**Question.** Ruthenium lines are made by one spacer step at a mean line pitch of 32 nm, so the mandrel pitch $P$ is twice that, 64.0 nm. The design sets mandrel width and spacer thickness to $m_0=s_0=P/4$. The processed values are $m=$ 16.5 nm and $s=$ 17 nm. Find the line widths and centre distances in both tones.

**Conventions.** In spacer-is-trench tone, ruthenium takes the places of the mandrels and of the gaps between spacers, and the spacers mark the spaces. In spacer-is-line tone, ruthenium takes the places of the spacers. All mandrels are alike, all spacers have thickness $s$, walls are vertical, transfer adds no bias, and $m+2s<P$.

## Attempt (wrong) for the spacer-is-trench tone

1. The mandrel line has width $w_A=m$.
2. The gap-fill line has the width left by the designed spacers, $w_B=P-m-2s_0$, which gives 15.5 nm.
3. With $s_0=P/4$, the widths differ by $w_A-w_B=2(m-m_0)$, which gives 1.0 nm. The spacer error therefore has no effect on the line widths.

## Symptom

One mandrel period holds a mandrel line, a gap-fill line and two spaces of width $s$. These must add up to $P$. The attempt gives

$$m+(P-m-2s_0)+2s=P+2(s-s_0),$$

or 66.0 nm instead of 64.0 nm.

## Faulty line

Line 2 is faulty. It uses the designed spacer thickness $s_0$, although the spacers on both sides of the gap have the thickness $s$. Each spacer takes its actual thickness $s$ from the gap.

## Mended derivation

Put $x=0$ at the centre of a mandrel. The next mandrel is centred at $x=P$.

**Spacer-is-trench.** The mandrel line runs from $-m/2$ to $m/2$. The gap-fill line runs from $m/2+s$ to $P-m/2-s$. Hence

$$w_A=m,\qquad w_B=P-m-2s.$$

The gap's two edges add up to $P$, so its centre is at $P/2$. Neighbouring line centres are $P/2$ apart, whatever the values of $m$ and $s$.

The gap-fill line narrows by twice any increase in spacer thickness, whereas the attempt gives it a constant width that is correct only at $s=s_0$. The curves show the line widths in spacer-is-trench tone against $s$, with $P=$ 64.0 nm and $m=$ 16.5 nm held fixed.

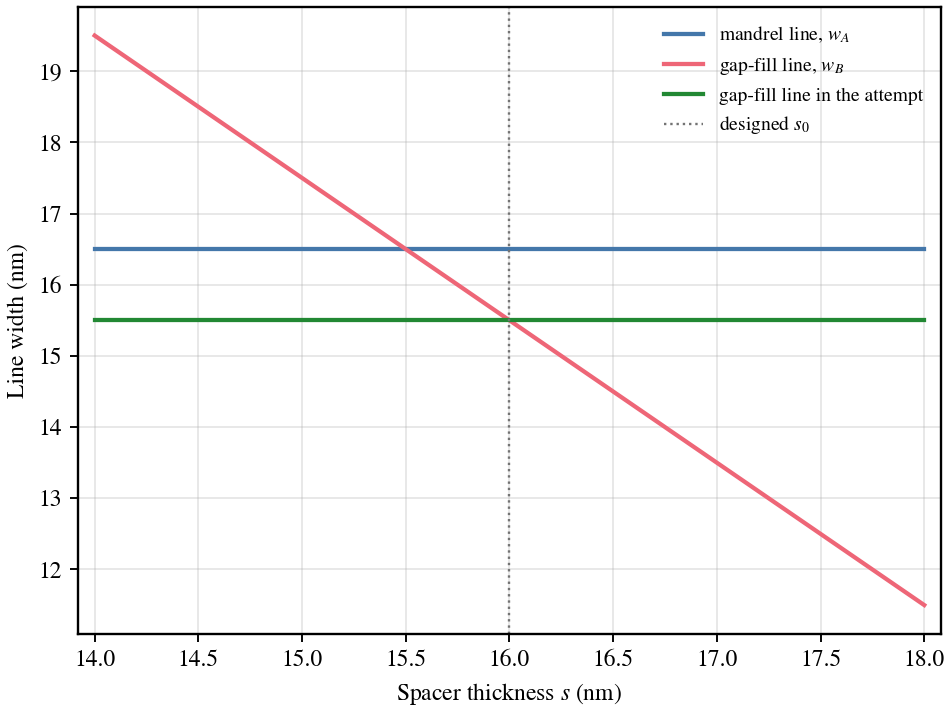

**Spacer-is-line.** All widths equal $s$. The spacers beside the first mandrel are centred at $\pm(m+s)/2$, and the next one at $P-(m+s)/2$. The centre distances therefore alternate between

$$d_A=m+s,\qquad d_B=P-m-s.$$

**Duality.** Subtraction gives the same quantity in both tones:

$$w_A-w_B=d_A-d_B=2(m+s)-P=2(m-m_0)+2(s-s_0).$$

It appears as a width difference in one tone and as a difference of centre distances in the other. Both vanish when $m+s=P/2$.

| Tone | Line widths (nm) | Centre distances (nm) |
|---|---|---|
| Spacer-is-trench | 16.5 and 13.5 | 32.0 and 32.0 |
| Spacer-is-line | 17.0 and 17.0 | 33.5 and 30.5 |

The common difference is 3.0 nm.

## Size of the error

The attempt overstates the gap-fill line width by

$$(P-m-2s_0)-(P-m-2s)=2(s-s_0),$$

which is 2.0 nm, or 14.8 % of the correct width. It understates the width difference by the same length, giving 1.0 nm where the correct value is 3.0 nm.